# Uniform sampling of directions on spheres

**Conventions.** A direction is a unit vector $\mathbf n$ in $\mathbb R^d$, $d\ge 2$. It is *uniform* if the probability of each part of the unit sphere equals the area of that part divided by the total area $S_d$. The area element is $\mathrm d\Omega$, and $p$ denotes probability per unit area of the sphere. For $d=3$,

$$\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),\qquad \mu=\cos\theta,$$

with $0\le\theta\le\pi$ and $0\le\phi<2\pi$. The numbers $\xi,\xi_1,\xi_2,\dots$ are independent and uniform on $(0,1)$. Angle brackets denote expectation values. The *cost* of a sampler is the mean number of $\xi$ it consumes per direction.

## Problem 1. The uniform variables of the sphere

(a) Find the joint distribution of $\mu$ and $\phi$ for a uniform direction in three dimensions, and build a sampler from it.

(b) Show that $\theta=\pi\xi_1$, $\phi=2\pi\xi_2$ is not uniform. Compare the second moments.

**Solution.** (a) The area element is $\mathrm d\Omega=\sin\theta\,\mathrm d\theta\,\mathrm d\phi=|\mathrm d\mu|\,\mathrm d\phi$, and $S_3=4\pi$. Hence

$$\frac{\mathrm d\Omega}{4\pi}=\frac{|\mathrm d\mu|}{2}\,\frac{\mathrm d\phi}{2\pi}.$$

The right side is a product of two constant, normalised densities. A direction is therefore uniform if and only if $\cos\theta$ is uniform on $(-1,1)$, $\phi$ is uniform on $(0,2\pi)$, and the two are independent. A sampler is

$$\mu=1-2\xi_1,\qquad \phi=2\pi\xi_2,\qquad \sin\theta=\sqrt{1-\mu^2}. \tag{1}$$

It gives $\langle\mathbf n\rangle=0$ and $\langle n_z^2\rangle=\frac12\int_{-1}^1\mu^2\,\mathrm d\mu=\frac13$. The $x$ and $y$ components share the remainder equally, so each has mean square $\frac13$ too.

(b) The probability element is $\mathrm d\theta\,\mathrm d\phi/(2\pi^2)$. Division by $\mathrm d\Omega$ gives $p=1/(2\pi^2\sin\theta)$, which diverges at the poles. The mean direction is still zero, but

$$\langle n_z^2\rangle=\frac1\pi\int_0^\pi\cos^2\theta\,\mathrm d\theta=\frac12,\qquad \langle n_x^2\rangle=\langle n_y^2\rangle=\frac14. \tag{2}$$

The first moments do not distinguish the two samplers; the second moments do.

## Problem 2. From the disc to the sphere

Draw $v_1=2\xi_1-1$ and $v_2=2\xi_2-1$, and put $s=v_1^2+v_2^2$. Keep the pair if $0<s<1$; otherwise draw again. Call an accepted pair a *disc point*.

(a) Find the distribution of $s$ and of the polar angle $\psi$ of a disc point.

(b) Turn a disc point into a uniform direction without trigonometric functions. Find the cost.

**Solution.** (a) A disc point has the constant density $1/\pi$ on the unit disc. With $v_1=\sqrt s\cos\psi$ and $v_2=\sqrt s\sin\psi$, the Jacobian is $\partial(v_1,v_2)/\partial(s,\psi)=\frac12$. Thus

$$\frac{\mathrm dv_1\,\mathrm dv_2}{\pi}=\mathrm ds\,\frac{\mathrm d\psi}{2\pi}.$$

So $s$ is uniform on $(0,1)$, $\psi$ is uniform on $(0,2\pi)$, and they are independent.

(b) By (a), $s$ and $\psi$ can replace $\xi_1$ and $2\pi\xi_2$ in (1). Then $\mu=1-2s$ and

$$\sin\theta=\sqrt{1-(1-2s)^2}=2\sqrt{s(1-s)},\qquad \cos\phi=\frac{v_1}{\sqrt s},\qquad \sin\phi=\frac{v_2}{\sqrt s}.$$

The factors $\sqrt s$ cancel in $n_x$ and $n_y$. The result is **Marsaglia's map**,

$$\mathbf n=\left(2v_1\sqrt{1-s},\ \ 2v_2\sqrt{1-s},\ \ 1-2s\right). \tag{3}$$

Its area element is $\mathrm d\Omega=2\,\mathrm ds\,\mathrm d\psi=4\,\mathrm dv_1\,\mathrm dv_2$. Every area is multiplied by 4, and the density $1/\pi$ on the disc becomes $p=1/(4\pi)$. The centre of the disc goes to the north pole, the circle $s=\frac12$ to the equator, and the rim to the south pole.

If independent trials succeed with probability $P$, the mean number of trials up to the first success is $\sum_{j\ge1}jP(1-P)^{j-1}=1/P$. Here $P$ is the area of the disc over that of the square, $\pi/4$. Each trial takes two numbers, so the cost is $8/\pi$, or 2.55.

## Problem 3. Gaussian vectors in any dimension

Let $x_1,\dots,x_d$ be independent Gaussian variables of mean zero and variance one. Put $r=|\mathbf x|$ and $\mathbf n=\mathbf x/r$.

(a) Show that $\mathbf n$ is uniform and independent of $r$. Find $S_d$.

(b) Find $\langle n_i^2\rangle$, $\langle n_i^4\rangle$ and $\langle n_i^2n_j^2\rangle$ for $i\ne j$.

(c) Generate the $x_i$ from disc points and find the cost.

**Solution.** (a) The joint density is $(2\pi)^{-d/2}e^{-r^2/2}$, and the volume element is $r^{d-1}\,\mathrm dr\,\mathrm d\Omega$. The probability element is

$$\left[(2\pi)^{-d/2}\,r^{d-1}e^{-r^2/2}\,\mathrm dr\right]\mathrm d\Omega .$$

It factorises, and the angular factor is constant. Hence $\mathbf n$ is uniform and independent of $r$, for every $d$. The point $r=0$, where $\mathbf n$ is undefined, has probability zero.

The substitution $t=r^2/2$ gives $\int_0^\infty r^{d-1}e^{-r^2/2}\,\mathrm dr=2^{d/2-1}\Gamma(d/2)$. The total probability is one, so

$$S_d=\frac{2\pi^{d/2}}{\Gamma(d/2)}. \tag{4}$$

(b) Since $x_i=rn_i$ with $r$ independent of $\mathbf n$, each moment of $\mathbf x$ is a moment of $r$ times a moment of $\mathbf n$. From $\langle x_i^2\rangle=1$ and $\langle x_i^4\rangle=3$,

$$\langle r^2\rangle=d,\qquad \langle r^4\rangle=3d+d(d-1)=d(d+2).$$

Divide the Gaussian moments by these:

$$\langle n_i^2\rangle=\frac1d,\qquad \langle n_i^4\rangle=\frac{3}{d(d+2)},\qquad \langle n_i^2n_j^2\rangle=\frac{1}{d(d+2)}. \tag{5}$$

For $d=3$ the values are $\frac13$, $\frac15$ and $\frac1{15}$.

(c) For $d=2$ the radial density is $re^{-r^2/2}$, so $r$ exceeds $a$ with probability $e^{-a^2/2}$. The variable $\sqrt{-2\ln s}$ has the same distribution, because $s$ is uniform. The angle $\psi$ is uniform and independent of it. Therefore

$$(x_1,x_2)=(v_1,v_2)\sqrt{\frac{-2\ln s}{s}}$$

is a pair of independent Gaussian variables of unit variance. One direction needs $\lceil d/2\rceil$ disc points if the spare variable for odd $d$ is discarded. The cost is $(8/\pi)\lceil d/2\rceil$.

## Problem 4. Rejection from the cube

Draw $\mathbf x$ uniformly from the cube $[-1,1]^d$. Accept it if $0<|\mathbf x|<1$, and return $\mathbf x/|\mathbf x|$.

(a) Show that the direction is uniform. Find the acceptance $P_d$ and compare the cost with that of Problem 3.

(b) For $d=3$, find $p$ if the rejection step is left out.

**Solution.** (a) An accepted point has constant density in the unit ball. Its probability element is proportional to $r^{d-1}\,\mathrm dr\,\mathrm d\Omega$, with a constant angular factor, so the direction is uniform. By (4) the ball has volume

$$S_d\int_0^1r^{d-1}\,\mathrm dr=\frac{S_d}{d}=\frac{\pi^{d/2}}{\Gamma(d/2+1)}.$$

The cube has volume $2^d$. Hence

$$P_d=\frac{\pi^{d/2}}{2^d\,\Gamma(d/2+1)}. \tag{6}$$

In particular $P_2=\pi/4$ and $P_3=\pi/6$. From $\Gamma(z+1)=z\Gamma(z)$,

$$\frac{P_{d+2}}{P_d}=\frac{\pi}{2(d+2)}.$$

This ratio tends to zero, so $P_d$ falls faster than any geometric sequence. Each trial takes $d$ numbers, and the cost is $d/P_d$. The Gaussian cost grows linearly with $d$.

| $d$ | acceptance $P_d$ | cost, cube | cost, Gaussian |
|---|---|---|---|
| 2 | 0.785 | 2.55 | 2.55 |
| 3 | 0.524 | 5.73 | 5.09 |
| 4 | 0.308 | 13.0 | 5.09 |
| 6 | 0.0807 | 74.3 | 7.64 |
| 10 | 0.00249 | 4020 | 12.7 |
| 20 | 2.46 × 10⁻⁸ | 8.13 × 10⁸ | 25.5 |

In three dimensions the costs are $8/\pi$ for Marsaglia's map, $16/\pi$ for the Gaussian vector and $18/\pi$ for the cube.

(b) The ray along $\mathbf n$ leaves the cube at $r_{\max}=1/\max_i|n_i|$. The cone $\mathrm d\Omega$ contains the volume $r_{\max}^3\,\mathrm d\Omega/3$ out of a total of 8, so

$$p=\frac{1}{24\,\max_i|n_i|^3}.$$

Along a body diagonal $\max_i|n_i|=1/\sqrt3$; along an axis it is 1. The density on the diagonal is $3\sqrt3$ times that on the axis, and the direction is not uniform.

## Problem 5. Directions in a flux: the cosine law

A flat surface $z=0$ at temperature $T_s$ is in equilibrium with its vapour in $z>0$, a classical ideal gas of atoms of mass $M$. Premises: every arriving atom sticks; detailed balance holds, so the emitted flux is the arriving flux with velocities reversed; the emission is unchanged when the vapour is removed.

(a) Find the distribution of direction and energy of the emitted atoms.

(b) Sample the direction from a disc point, and relate the result to (3).

**Solution.** (a) Let $u$ be the speed and $\theta$ the angle from the outward normal. Atoms of a given velocity that cross unit area in unit time fill a volume $u\cos\theta$. The flux is therefore the Maxwell distribution weighted by $u\cos\theta$, and is proportional to

$$u^3e^{-Mu^2/2k_BT_s}\,\mathrm du\ \cos\theta\,\mathrm d\Omega,\qquad \theta<\frac\pi2 .$$

Speed and direction are independent. The integral of $\cos\theta$ over the hemisphere is $\pi$, so

$$p=\frac{\cos\theta}{\pi}. \tag{7}$$

The density of $\mu$ is $2\mu$ on $(0,1)$, which gives $\langle\mu\rangle=\frac23$ and $\langle\mu^2\rangle=\frac12$.

With $\varepsilon=Mu^2/(2k_BT_s)$ the speed factor becomes the normalised density $\varepsilon e^{-\varepsilon}$. This is the convolution of two densities $e^{-\varepsilon}$, each of which is sampled by $-\ln\xi$. The kinetic energy $E$ is thus sampled by the first formula below, and integration gives the two means:

$$E=-k_BT_s\ln(\xi_1\xi_2),\qquad \langle E\rangle=2k_BT_s,\qquad \langle u\rangle=\frac34\sqrt{\frac{2\pi k_BT_s}{M}}. \tag{8}$$

(b) Since $2\mu\,\mathrm d\mu=\mathrm d(\mu^2)$, the uniform variable is now $\cos^2\theta$, or equivalently $\sin^2\theta$. Put $\sin^2\theta=s$ and $\phi=\psi$. The emitted direction is

$$\mathbf w=\left(v_1,\ v_2,\ \sqrt{1-s}\right). \tag{9}$$

This is the disc point lifted vertically to the hemisphere. To relate it to (3), add the unit normal $\hat{\mathbf z}$ to $\mathbf n$:

$$\mathbf n+\hat{\mathbf z}=2\sqrt{1-s}\,\left(v_1,\ v_2,\ \sqrt{1-s}\right),\qquad \mathbf w=\frac{\mathbf n+\hat{\mathbf z}}{|\mathbf n+\hat{\mathbf z}|}. \tag{10}$$

So $\mathbf w$ bisects the angle between $\hat{\mathbf z}$ and $\mathbf n$. Halving the polar angle of a uniform direction gives a cosine-law direction. A uniform $\mathbf n$ has no preferred axis, so (10) holds with any unit normal in place of $\hat{\mathbf z}$.

## Problem 6. Acoustic-phonon scattering in a model of silicon

The longitudinal modulus of a cubic crystal along $\mathbf n$, with coordinates along the cube edges, is

$$c(\mathbf n)=C_{11}\sum_in_i^4+(2C_{12}+4C_{44})\sum_{i<j}n_i^2n_j^2 .$$

For silicon the compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They are listed without a temperature and are used here at $T$ = 300 K. The model has these premises:

- One spherical parabolic band, $E=\hbar^2k^2/2m^*$, with an assumed mass $m^*$ = 0.3 $m_e$.
- The band edge shifts by $\Xi$ times the local dilatation, with an assumed deformation potential $\Xi$ = 9 eV.
- Longitudinal phonons have $\omega_q=q\sqrt{c_L/\rho_m}$, where $\rho_m$ is the mass density and $c_L$ is the average of $c(\mathbf n)$ over uniform directions.
- Scattering follows the golden rule, conserves spin and is treated as elastic. Final states are empty.
- The phonon occupations $N_q$ and $N_q+1$ are both replaced by the equipartition value $k_BT/\hbar\omega_q$.

(a) Find $c_L$.

(b) Show that the direction after a collision is uniform. Find the mean free path.

**Solution.** (a) Each sum has three terms. With the moments (5),

$$c_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5},$$

which is 189 GPa.

(b) In a crystal of volume $\mathcal V$, a mode has squared zero-point amplitude $\hbar/(2\rho_m\mathcal V\omega_q)$, and its dilatation is $q$ times its displacement. The squared matrix element for absorption is

$$\Xi^2q^2\,\frac{\hbar}{2\rho_m\mathcal V\omega_q}\,\frac{k_BT}{\hbar\omega_q}=\frac{\Xi^2k_BT}{2\mathcal Vc_L}.$$

Emission gives the same value. The phonon wave number $q=|\mathbf k'-\mathbf k|$ has cancelled, and with it the scattering angle. The two processes add to the transition rate

$$W_{\mathbf k\to\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{\Xi^2k_BT}{\mathcal Vc_L}\,\delta(E'-E).$$

The number of final states of one spin is $\mathcal V(2\pi)^{-3}(m^*k'/\hbar^2)\,\mathrm dE'\,\mathrm d\Omega$. Integration over $E'$ leaves the rate per solid angle,

$$\frac{\mathrm d(1/\tau)}{\mathrm d\Omega}=\frac{\Xi^2k_BT\,m^*k}{4\pi^2\hbar^3c_L}.$$

It does not depend on the final direction, which is therefore uniform. The total rate $1/\tau$ is $4\pi$ times this. With the speed $u=\hbar k/m^*$, the mean free path is

$$\ell=u\tau=\frac{\pi\hbar^4c_L}{\Xi^2k_BT\,m^{*2}}, \tag{11}$$

independent of energy. The model gives $\ell$ = 114 nm, and $\tau$ = 0.534 ps at $E=\frac32k_BT$.

Without a field, one Monte Carlo step is a straight flight of duration $-\tau\ln\xi$, followed by $\mathbf k'=k\,\mathbf n$ with $\mathbf n$ from (3). The uniform law is invariant under rotations, so $\mathbf n$ can be drawn in the fixed crystal frame.

## Problem 7. Diffusion of the electrons

The electrons of Problem 6 have a Maxwell distribution of speeds, with mean $\bar u=\sqrt{8k_BT/\pi m^*}$.

(a) Keep $\ell$, but allow any scattering law that is symmetric about the incoming direction, with a fixed mean cosine $g<1$ of the scattering angle. Find the diffusion coefficient. Evaluate it and the mobility for the uniform law.

(b) Find the diffusion tensor if all directions, including the initial one, are drawn with the sampler of Problem 1(b) about a fixed $z$ axis.

**Solution.** (a) By the symmetry, the mean outgoing direction is $g$ times the incoming one. After $j$ independent collisions the mean projection on the initial direction is $g^j$. The speed and hence $\tau$ stay constant, so the number of collisions in a time $t$ is Poisson distributed with mean $t/\tau$:

$$\langle\mathbf u(0)\cdot\mathbf u(t)\rangle=u^2e^{-t/\tau}\sum_{j=0}^\infty\frac{(gt/\tau)^j}{j!}=u^2e^{-(1-g)t/\tau}.$$

By the Green–Kubo relation, the diffusion coefficient is one third of the time integral of this function, $u\ell/[3(1-g)]$. The average over speeds is

$$D=\frac{\bar u\,\ell}{3(1-g)}. \tag{12}$$

The uniform law has $g=0$. The model then gives $\bar u$ = 196 km/s and $D_0=\bar u\ell/3$ = 74.6 cm²/s. The Einstein relation for nondegenerate carriers of charge magnitude $e$ gives the model's mobility, $eD_0/k_BT$ = 2890 cm²/(V s).

(b) Each new direction is independent of the old one and has mean zero. The correlation thus comes from electrons that have not yet collided:

$$\langle u_i(0)u_i(t)\rangle=u^2\langle n_i^2\rangle e^{-t/\tau},\qquad D_{ii}=\bar u\ell\,\langle n_i^2\rangle .$$

Off-diagonal elements vanish on averaging over $\phi$. By (2), $D_{zz}=\frac32D_0$ = 112 cm²/s and $D_{xx}=D_{yy}=\frac34D_0$ = 55.9 cm²/s. The sampler makes an isotropic model diffuse twice as fast along $z$ as along $x$. The trace is still $3D_0$, so the total mean-square displacement does not reveal the error.

## Problem 8. Evaporation from a model gold surface

A point-like patch of gold at $T_s$ = 1300 K emits atoms of mass $M$ = 197 amu under the premises of Problem 5. A wafer of radius $R$ = 150 mm lies parallel to the patch, centred on its normal at height $H$ = 300 mm. Atoms fly in straight lines without collisions and stick where they land.

(a) Find the mean energy and mean speed of the emitted atoms.

(b) Find the fraction that reaches the wafer, and the radial profile of the deposit.

(c) Find the standard error of that fraction when it is estimated from $N$ = 10000 independent atoms.

**Solution.** (a) By (8), the model gives $\langle E\rangle$ = 0.224 eV and $\langle u\rangle$ = 440 m/s.

(b) An atom with direction (9) meets the plane of the wafer at the radius

$$\rho=H\tan\theta=H\sqrt{\frac{s}{1-s}} .$$

It lands within a given radius $\rho$ if $s<\rho^2/(H^2+\rho^2)$. Since $s$ is uniform, this bound is itself the probability $F(\rho)$ of landing there. The probability per unit area is $\sigma=F'/(2\pi\rho)$:

$$F(\rho)=\frac{\rho^2}{H^2+\rho^2},\qquad \sigma(\rho)=\frac{H^2}{\pi(H^2+\rho^2)^2}. \tag{13}$$

The wafer collects $F(R)$ = 0.200. The edge-to-centre ratio of the deposit is $\sigma(R)/\sigma(0)$ = 0.640.

(c) The number of hits is binomial. With $F=F(R)$, the estimated fraction has the standard error

$$\delta F=\sqrt{\frac{F(1-F)}{N}},$$

which is 0.0040.

## Problem 9. The two laws against each other

(a) Use the disc point $v_1$ = 0.36, $v_2$ = 0.48 once for an electron collision and once for an emitted gold atom.

(b) Exchange the laws. Let the electrons scatter by the cosine law about their incoming direction, at unchanged $\ell$. Let the gold atoms leave uniformly over the hemisphere, using (3) with $n_z$ replaced by $|n_z|$. Find the errors.

**Solution.** (a) Here $s$ = 0.360. By (3) the electron leaves along (0.576, 0.768, 0.280), at 73.7° from the $z$ axis. By (9) the atom leaves along (0.360, 0.480, 0.800), at 36.9°. The azimuths agree and the second polar angle is half the first, as (10) requires.

(b) *Silicon model.* The cosine law has $g=\frac23$. By (12), $D=3D_0$ = 224 cm²/s. The diffusion coefficient and the mobility are tripled although the collision rate is unchanged.

*Gold model.* Now $\mu$ is uniform on $(0,1)$. An atom lands within $\rho$ if $\mu>H/\sqrt{H^2+\rho^2}$, so

$$F_u(\rho)=1-\frac{H}{\sqrt{H^2+\rho^2}},\qquad \sigma_u(\rho)=\frac{H}{2\pi(H^2+\rho^2)^{3/2}} .$$

At the centre, $\sigma_u(0)=1/(2\pi H^2)$ is half the value from (13). The edge-to-centre ratio rises from 0.640 to 0.716, and the collected fraction falls from 0.200 to 0.106. This shortfall is 23.6 times the standard error of Problem 8(c). It does not depend on $N$, while $\delta F$ falls as $N^{-1/2}$, so a longer run does not reduce it.

The uniform law gives too thin a deposit across the whole wafer, as the profiles $\sigma_u(\rho)$ and $\sigma(\rho)$ show on a logarithmic scale for $H$ = 300 mm. The curves start a factor of 2 apart and cross only at $\rho=\sqrt3\,H$ = 520 mm, far outside the wafer edge at $R$ = 150 mm. The missing atoms land beyond this crossing, where $\sigma_u$ approaches a $\rho^{-3}$ decay and $\sigma$ a steeper $\rho^{-4}$ decay.

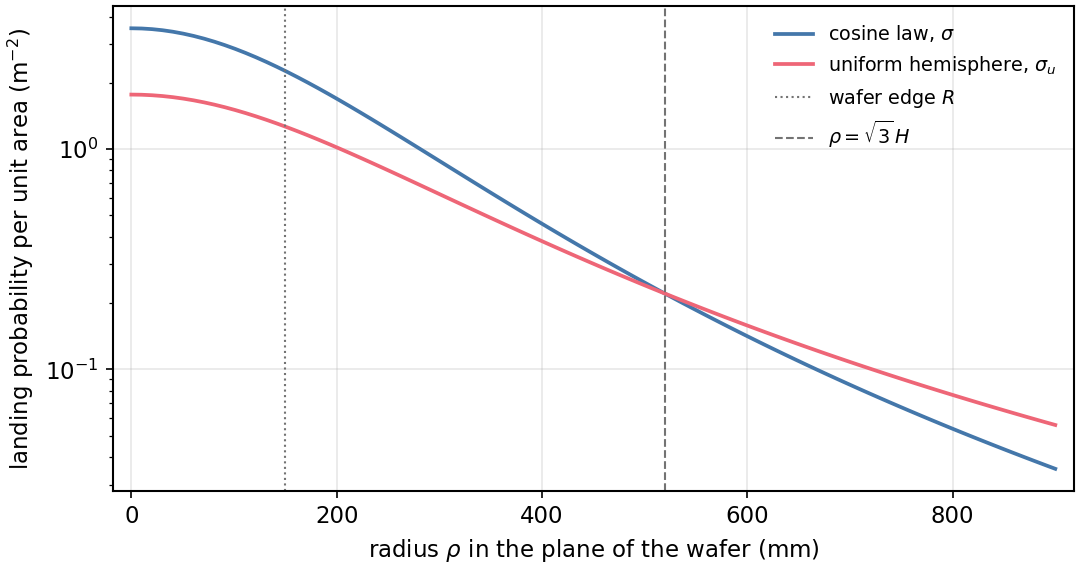

The two models thus take the same disc point through different maps:

| | electron collision, silicon model | emitted atom, gold model |
|---|---|---|
| weight of a direction | final states at fixed energy | flux through the surface |
| range | sphere | outward hemisphere |
| density $p$ | $1/(4\pi)$ | $\cos\theta/\pi$ |
| uniform variables | $\cos\theta=1-2s$ and $\phi$ | $\cos^2\theta=1-s$ and $\phi$ |
| map | (3) | (9) |
| $\langle\cos\theta\rangle$ | $0$ | $2/3$ |
| $\langle\cos^2\theta\rangle$ | $1/3$ | $1/2$ |